Appendix. Condition for ignition and extinction hysteresis in thermal cleaning

A deposit that reacts exothermically with a cleaning gas is heated by its own removal. The heating raises the rate constant, while the supply of reactant through the gas film limits the rate. This appendix derives the condition under which these effects and the heat loss balance at more than one temperature, finds the range of rate prefactors for which they do, and shows that the steady states then form a hysteresis loop.

1. Premises and conventions

All fluxes and heat capacities refer to unit area of the deposit. Temperatures are absolute, and R is the molar gas constant.

P1. The deposit has a flat surface and a uniform temperature T. Together with the part of its support that shares this temperature, it has a constant heat capacity C > 0 per unit area. It is not used up during the times considered.

P2. The bulk gas and the surroundings are at the temperature T₀. The bulk gas is ideal, has the pressure p and contains the reactant at the mole fraction y, which the reaction does not deplete. The bulk concentration of the reactant is therefore c₀ = yp/(RT₀).

P3. The reaction takes place at the surface, is irreversible, and is of first order in the reactant concentration cₛ next to the surface. The amount of reactant gas consumed per unit area and time is

r = k(T) cₛ,  k(T) = A exp(−E/(RT)).  (1)

The prefactor A > 0 has the dimension of a velocity, and E > 0 is the molar activation energy. Neither depends on temperature.

P4. The reactant reaches the surface through a gas film, and its flux through the film is kₘ(c₀ − cₛ). The mass-transfer coefficient kₘ > 0 depends neither on T nor on the composition. The film stores no reactant, so this flux equals r at every instant.

P5. The reaction releases at the surface a constant heat Q > 0 per mole of reactant gas consumed. The whole heat loss of the deposit is h(T − T₀), with a constant coefficient h > 0.

A steady state is a temperature at which heat release and heat loss are equal. It is called stable if the temperature returns to it after any sufficiently small displacement. A change of a parameter is called slow if it is made in small steps and the deposit relaxes to a steady state after each step. Hysteresis means that, over an interval of the parameter, the state reached by a slow increase differs from the state reached by a slow decrease.

2. Removal rate and heat balance

By P3 and P4 the film delivers what the surface consumes:

kₘ(c₀ − cₛ) = k cₛ.

This equation is linear in cₛ and gives cₛ = kₘc₀/(k + kₘ). Insertion in (1) yields

r = kₘc₀X,  X = k/(k + kₘ).  (2)

Since k and kₘ are positive, X lies between 0 and 1. The product kₘc₀ is the flux that the film would carry with cₛ = 0, so X is the rate as a fraction of its transport limit. For k/kₘ → 0 the ratio of r to kc₀ tends to 1, and the surface reaction sets the rate. For k/kₘ → ∞ the rate tends to kₘc₀, and the film sets it.

By P1 and P5 the energy balance of the deposit is

C dT/dt = Qkₘc₀X − h(T − T₀),  (3)

where t is time. Setting X = 1 and dT/dt = 0 gives the maximum, transport-limited temperature rise and the corresponding temperature:

ΔTₘ = Qkₘc₀/h,  Tₘ = T₀ + ΔTₘ.  (4)

We define a reduced temperature rise θ, a reduced time τ and three parameters:

θ = (T − T₀)/T₀,  τ = ht/C,

G = E/(RT₀),  B = ΔTₘ/T₀,  Da = k(T₀)/kₘ = (A/kₘ) exp(−G).  (5)

The Damköhler number Da compares the rate constant at the temperature of the surroundings with the mass-transfer coefficient. The prefactor A enters Da and enters neither B nor G. As A runs through all positive values at fixed B and G, so does Da. The question whether some prefactor gives several steady states is thus the question whether some positive Da does.

With T = T₀(1 + θ), the exponent in (1) is −G/(1 + θ). Subtracting its value −G at θ = 0 gives

k(T)/k(T₀) = exp[G − G/(1 + θ)] = exp[Gθ/(1 + θ)].  (6)

From (2), X/(1 − X) = k/kₘ. With (5) and (6) this determines X as a function of θ:

X/(1 − X) = Da exp[Gθ/(1 + θ)].  (7)

Division of (3) by hT₀ gives the reduced balance

dθ/dτ = F(θ),  F(θ) = B X(θ) − θ.  (8)

The steady states are the zeros of F. For θ ≤ 0 the function F is positive, because X > 0. For θ ≥ B it is negative, because X < 1. Every steady state therefore lies in the interval 0 < θ < B, that is, between T₀ and Tₘ. Since F is continuous and changes sign across this interval, the intermediate value theorem guarantees at least one steady state for every Da.

3. Reduction to a curve with one parameter

The Arrhenius exponent is linear in 1/T. We therefore measure the position of T between T₀ and Tₘ on the scale of reciprocal temperature:

z = (1/T₀ − 1/T)/(1/T₀ − 1/Tₘ) = [(1 + B)/B] θ/(1 + θ).  (9)

The second form follows from 1 − T₀/T = θ/(1 + θ) and 1 − T₀/Tₘ = B/(1 + B). The variable z increases strictly with θ, from 0 at θ = 0 to 1 at θ = B. Each steady state thus corresponds to one value of z between 0 and 1. Solving (9) for θ gives

θ = Bz/(1 + B − Bz).  (10)

By (9), the exponent in (6) and (7) is proportional to z:

Gθ/(1 + θ) = Λz,  Λ = BG/(1 + B).  (11)

At z = 1, equations (6) and (11) give the meaning of the new parameter:

Λ = ln[k(Tₘ)/k(T₀)].  (12)

It is the logarithm of the factor by which the rate constant grows over the whole accessible range of temperature.

We now determine the sign of F for 0 < θ < B. By (8), F has the sign of X − θ/B. Both X and θ/B lie between 0 and 1, and on that interval the map x → x/(1 − x) is strictly increasing. Applying the map to both numbers preserves their order, so F has the sign of

X/(1 − X) − θ/(B − θ).

By (7) and (11) the first term is Da exp(Λz). For the second term, (10) gives

B − θ = B(1 + B)(1 − z)/(1 + B − Bz),

and hence

θ/(B − θ) = z/[(1 + B)(1 − z)].

Multiplication of the difference by the positive factor (1 + B) exp(−Λz) leaves its sign unchanged. The result is

sign of F = sign of [(1 + B)Da − f(z)],  (13)

where

f(z) = [z/(1 − z)] exp(−Λz).  (14)

In particular, the steady states are the solutions of

f(z) = (1 + B)Da,  0 < z < 1.  (15)

The left side contains the single parameter Λ, and the prefactor appears on the right side alone. The function f is positive and continuous, tends to 0 as z → 0, and grows without bound as z → 1. Counting steady states amounts to counting how often f takes a given positive value.

4. The condition for multiple steady states

The logarithm of (14) is ln f = ln z − ln(1 − z) − Λz. Its derivative is

d(ln f)/dz = 1/z + 1/(1 − z) − Λ = 1/[z(1 − z)] − Λ.  (16)

The identity 1 = 4z(1 − z) + (1 − 2z)² turns this into

d(ln f)/dz = (4 − Λ) + (1 − 2z)²/[z(1 − z)].  (17)

The last term is zero at z = 1/2 and positive at every other point of the interval. Since f is positive, its slope has the sign of (17), and there are two cases.

Case Λ ≤ 4. The slope is positive throughout, except that it vanishes at the single point z = 1/2 when Λ = 4. The function f is then strictly increasing and takes each positive value once. Equation (15) has one solution, whatever the prefactor.

Case Λ > 4. The slope is negative at z = 1/2. By (16) it vanishes where z(1 − z) = 1/Λ. This quadratic equation has the roots

z₋ = (1 − s)/2,  z₊ = (1 + s)/2,  s = √(1 − 4/Λ),  (18)

and both lie between 0 and 1 because 0 < s < 1. The product z(1 − z) exceeds 1/Λ between the roots and is smaller than 1/Λ outside them. Hence f rises from 0 to a local maximum at z₋, falls to a local minimum at z₊, and then rises without bound. Any value between f(z₊) and f(z₋) is taken once on each of these three monotonic pieces. Because Da can be given any positive value through A, there are prefactors for which (15) has three solutions.

The first case shows that Λ > 4 is necessary for multiple steady states, and the second shows that it is sufficient for their occurrence at some prefactor. Inserting Λ from (11) and multiplying by 1 + B gives the result. Under premises P1 to P5, multiple steady states occur for some reaction prefactor if and only if

BG > 4(1 + B).  (19)

By (12), an equivalent statement is that k(Tₘ)/k(T₀) > e⁴: heating from the temperature of the surroundings to the transport-limited temperature must multiply the rate constant by more than e⁴.

Condition (19) can also be written B(G − 4) > 4. If G ≤ 4, no positive B satisfies it, however large the heat of reaction. If G > 4, it requires

B > B_c,  B_c = 4/(G − 4).  (20)

With the definitions (5), the two requirements become

E > 4RT₀  and  ΔTₘ > 4RT₀²/(E − 4RT₀).  (21)

By (4) and P2, the rise ΔTₘ = Qkₘyp/(hRT₀) is proportional to the mole fraction of the reactant. For E > 4RT₀ the condition is therefore y > y_c, with

y_c = 4hR²T₀³/[Qkₘp(E − 4RT₀)].  (22)

Dilution to y ≤ y_c makes the steady state unique for every prefactor. The threshold y_c is proportional to h and inversely proportional to kₘ, so stronger cooling raises it and faster transport of the reactant lowers it.

In the limit G → ∞ at fixed BG, the parameter B tends to zero, Λ tends to BG, and (19) becomes BG > 4. For any positive B we have Λ < BG, so BG > 4 is necessary but not sufficient.

5. The window of prefactors

Let Λ > 4. The limits of the three-state region follow from (15) at the two extrema of f. From (18),

z₋/(1 − z₋) = (1 − s)/(1 + s),  z₊/(1 − z₊) = (1 + s)/(1 − s).

Insertion in (14) and division by 1 + B give

Da_ig = (1 − s) exp[−Λ(1 − s)/2]/[(1 + B)(1 + s)],  (23)

Da_ex = (1 + s) exp[−Λ(1 + s)/2]/[(1 + B)(1 − s)].  (24)

The first value belongs to the maximum at z₋ and the second to the minimum at z₊, so Da_ex < Da_ig. The subscripts stand for ignition and extinction, as Section 6 justifies. There are three steady states for Da_ex < Da < Da_ig, two at either end of this interval, and one outside it. By (5), the corresponding prefactors are

A_ig = kₘ exp(G) Da_ig,  A_ex = kₘ exp(G) Da_ex.  (25)

A given deposit thus has three steady states when (19) holds and its prefactor lies between A_ex and A_ig.

The logarithmic width of the window is W = ln(A_ig/A_ex). The quotient of (23) and (24) gives

W = Λs − 2 ln[(1 + s)/(1 − s)].

By (18), Λ = 4/(1 − s²), and the logarithm equals 2 artanh s. Therefore

W = 4[s/(1 − s²) − artanh s].  (26)

For 0 < s < 1, the term s/(1 − s²) is the sum of s²ʲ⁺¹ over j = 0, 1, 2, …, and artanh s is the sum of s²ʲ⁺¹/(2j + 1). The terms with j = 0 cancel, which leaves

W = Σ [8j/(2j + 1)] s²ʲ⁺¹ = (8/3)s³ + (16/5)s⁵ + …,  (27)

with the sum taken over j ≥ 1. All coefficients are positive. The width therefore increases with s, and so with Λ, and it depends on B and G through Λ alone.

As Λ decreases to 4, s tends to zero and the window closes. The two extrema merge at z = 1/2, where f = e⁻². At this point B = B_c and 1 + B_c = G/(G − 4). Equations (10) and (15) then give the temperature rise and the Damköhler number at which the window closes:

θ_c = B_c/(2 + B_c) = 2/(G − 2),  Da_c = (1 − 4/G) e⁻².  (28)

6. Stability and the hysteresis loop

Equation (8) is a single autonomous differential equation with a smooth right side. Its solution rises where F > 0, falls where F < 0, and cannot cross a zero of F. Since F is positive for θ ≤ 0 and negative for θ ≥ B, every solution that does not start at a steady state approaches the nearest one in its direction of motion.

Consider a steady state on a rising piece of f. Slightly below it, f(z) < (1 + B)Da, so by (13) the deposit warms. Slightly above it, the inequality is reversed and the deposit cools. The state is stable. On the falling piece both signs are reversed, so a displacement grows and the state is unstable. Of three steady states, the lower one (z < z₋) and the upper one (z > z₊) are stable, and the middle one is unstable. The middle state separates the initial temperatures that lead to the lower state from those that lead to the upper state.

The rate at which a small displacement grows or decays follows from the slope of F. Logarithmic differentiation of (7) gives

dX/dθ = GX(1 − X)/(1 + θ)².

At a steady state X = θ/B. Equation (10) then gives X = z/(1 + B − Bz), 1 − X = (1 + B)(1 − z)/(1 + B − Bz) and 1 + θ = (1 + B)/(1 + B − Bz). With these three expressions,

σ = dF/dθ = B dX/dθ − 1 = Λz(1 − z) − 1.  (29)

In the linearised equation a displacement varies as exp(σht/C). By (16), σ is negative where f rises and positive where f falls, in agreement with the argument from signs. The heat capacity sets the time scale and affects neither the positions of the steady states nor their stability.

Now let Da increase slowly from a value below Da_ex, at fixed B and G with Λ > 4. The deposit starts in the lower state and follows it through the window, because that state is stable. At Da_ig the lower and middle states merge at z₋. For Da > Da_ig, the bracket in (13) is positive for all z up to z₊, so the temperature rises until it reaches the upper state. This jump is ignition.

If Da is then slowly decreased, the deposit follows the upper state back through the window. At Da_ex the upper and middle states merge at z₊. For Da < Da_ex, the bracket in (13) is negative for all z from z₋ upward, so the temperature falls to the lower state. This jump is extinction.

Inside the window the two sweeps give different states, which is hysteresis. In a steady state (3) gives r = h(T − T₀)/Q, so the removal rate traces the same loop as the temperature rise. For Λ ≤ 4, the single steady state attracts every initial temperature, and the two sweeps coincide. Condition (19) is therefore also the condition for hysteresis under a sweep of the prefactor.

The temperatures at which the jumps begin follow from (11), which gives θ = Λz/(G − Λz):

T₋ = T₀G/(G − Λz₋),  T₊ = T₀G/(G − Λz₊).  (30)

Because z₋z₊ = 1/Λ, we have Λz₋ = 1/z₊ = 2/(1 + s), which lies between 1 and 2. The temperature rise at the ignition point is thus bounded by

T₀/(G − 1) < T₋ − T₀ < 2T₀/(G − 2).  (31)

By (6) and (11), self-heating on the lower branch multiplies the rate constant by less than e².

7. Hysteresis under a change of reactant concentration

A change of y at fixed T₀, p, kₘ and h changes B in proportion and leaves G and Da fixed. For this sweep we write (8) as

F = X(θ)[B − b(θ)],  b(θ) = θ/X(θ).

With the abbreviation u = θ/(1 + θ), which runs from 0 to 1 as θ runs from 0 to ∞, equation (7) gives

b(θ) = θ[1 + exp(−Gu)/Da].  (32)

The steady states are the solutions of b(θ) = B, and F has the sign of B − b(θ). The function b starts from 0 at θ = 0 and grows without bound, since b > θ. It therefore plays the part that f played in (13). Using du/dθ = 1/(1 + θ)² and θ/(1 + θ)² = u(1 − u), we obtain

db/dθ = 1 − Φ(u)/Da,  Φ(u) = [Gu(1 − u) − 1] exp(−Gu).  (33)

If G ≤ 4, then Gu(1 − u) ≤ 1, so Φ is nowhere positive and b is strictly increasing. For G > 4 we use the derivative

dΦ/du = G(1 − u)(2 − Gu) exp(−Gu).

It shows that Φ rises up to u = 2/G and falls beyond that point. The function is negative at u = 0 and at u = 1, and its maximum is

Φ(2/G) = (1 − 4/G) e⁻² = Da_c.

If Da ≥ Da_c, the slope (33) vanishes at one point at most, and b is again strictly increasing. If Da < Da_c, the equation

Φ(u) = Da  (34)

has two roots, one on each side of 2/G. The smaller root gives a local maximum of b, denoted B_ig, and the larger root gives a local minimum, denoted B_ex. The argument of Section 6 applies with B in place of (1 + B)Da and b in place of f. The deposit ignites when B rises through B_ig and is extinguished when B falls through B_ex.

With B free to take any positive value, a concentration sweep thus shows hysteresis if and only if G > 4 and Da < Da_c. By (4), (5) and P2, the two jumps occur at the mole fractions

y_ig = hRT₀²B_ig/(Qkₘp),  y_ex = hRT₀²B_ex/(Qkₘp),  (35)

and the whole loop can be traversed at the pressure p if y_ig < 1. At B = B_ex there are two distinct steady states, so (19) holds there. It follows that y_c < y_ex < y_ig.

8. Numerical illustration: a silicon carbide deposit in ClF₃

Consider a model silicon carbide deposit in ClF₃ diluted with an inert carrier, at atmospheric pressure, p = 101325 Pa. The gas and the surroundings are at T₀ = 600 K, and the mole fraction of ClF₃ is y = 5 %. The overall reaction is assumed to be

3 SiC + 8 ClF₃ → 3 SiF₄ + 3 CF₄ + 4 Cl₂.

Each mole of ClF₃ then removes 3/8 mole of SiC. If n is the amount of SiC per unit volume of deposit, the surface recedes at the speed

v = 3r/(8n) = 3kₘc₀X/(8n).  (36)

The following values are assumed parameters of the model, and all results below belong to the model and are not measured properties of the materials:

activation energy, E = 100 kJ/mol;
prefactor, A = 2.0 × 10⁵ m/s;
heat released per mole of ClF₃, Q = 750 kJ/mol;
mass-transfer coefficient, kₘ = 0.02 m/s;
heat-loss coefficient, h = 50 W/(m² K);
molar density of the deposit, n = 8.0 × 10⁴ mol/m³.

The bulk concentration is c₀ = 1.02 mol/m³. Equation (4) gives ΔTₘ = 305 K and Tₘ = 905 K. From (5), G = 20.0 and B = 0.508, so that

BG = 10.2 > 4(1 + B) = 6.03.

Condition (19) is met. Equivalently, Λ = 6.75, and the rate constant grows between T₀ and Tₘ by the factor 855, which exceeds e⁴ = 54.6. By (21) and (22), the condition would fail for ΔTₘ at or below 150 K, that is, for a ClF₃ mole fraction at or below y_c = 2.45 %.

Equation (18) gives s = 0.638, z₋ = 0.181 and z₊ = 0.819. From (23) and (24), Da_ig = 0.0432 and Da_ex = 0.0119. By (25), three steady states exist for prefactors between A_ex = 1.21 × 10⁵ m/s and A_ig = 4.39 × 10⁵ m/s, a window of logarithmic width W = 1.29. By (30), a sweep of the prefactor would ignite the deposit from T₋ = 639 K and extinguish it from T₊ = 829 K.

The assumed prefactor gives Da = 0.0197 and lies inside the window. The three solutions of (15), with T from (10), X = θ/B, v from (36) and σ from (29), are as follows.

Lower state, stable: z = 0.0366, T = 607.5 K, X = 0.0246, v = 2.34 nm/s, σ = −0.762.

Middle state, unstable: z = 0.552, T = 736.9 K, X = 0.449, v = 42.8 nm/s, σ = 0.670.

Upper state, stable: z = 0.946, T = 880.7 K, X = 0.921, v = 87.7 nm/s, σ = −0.658.

In the same gas and the same surroundings, the two stable states differ in removal speed by a factor of 37.5. A deposit that starts at T₀ settles in the lower state. A deposit that starts above the temperature of the middle state, but no higher than Tₘ, settles in the upper state.

The figure compares f(z) of the model deposit, Λ = 6.75, with the curves for the threshold Λ = 4 and for Λ = 3, which rise throughout and so give one steady state for every prefactor. The curve of the deposit instead has a maximum and a minimum, at the levels (1 + B)Da_ig = 0.0651 and (1 + B)Da_ex = 0.0180 marked as ignition and extinction, and it takes every value between them three times. The points are the three steady states at the assumed prefactor, (1 + B)Da = 0.0297, with the two stable ones on the rising pieces and the unstable one on the falling piece.

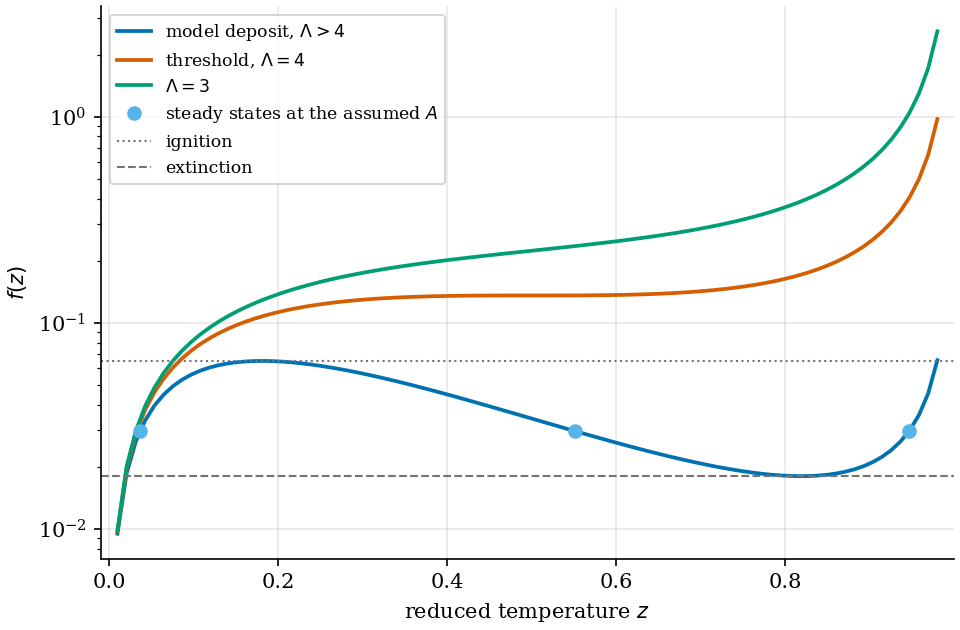

Since Da is smaller than Da_c = 0.108, the same deposit also shows hysteresis when the ClF₃ content is varied. The roots of (34), inserted in (32), give B_ig = 1.04 and B_ex = 0.446. By (35), a slow increase of the mole fraction ignites the deposit at y_ig = 10.2 %, where its temperature jumps from 636 K to 1223 K. On a subsequent slow decrease, the deposit stays on the upper branch down to y_ex = 4.39 %, where its temperature drops from 796 K to 606 K. The chosen mole fraction of 5 % lies between y_ex and y_ig, so the cleaning rate of the model deposit at this composition depends on the direction from which the composition was reached.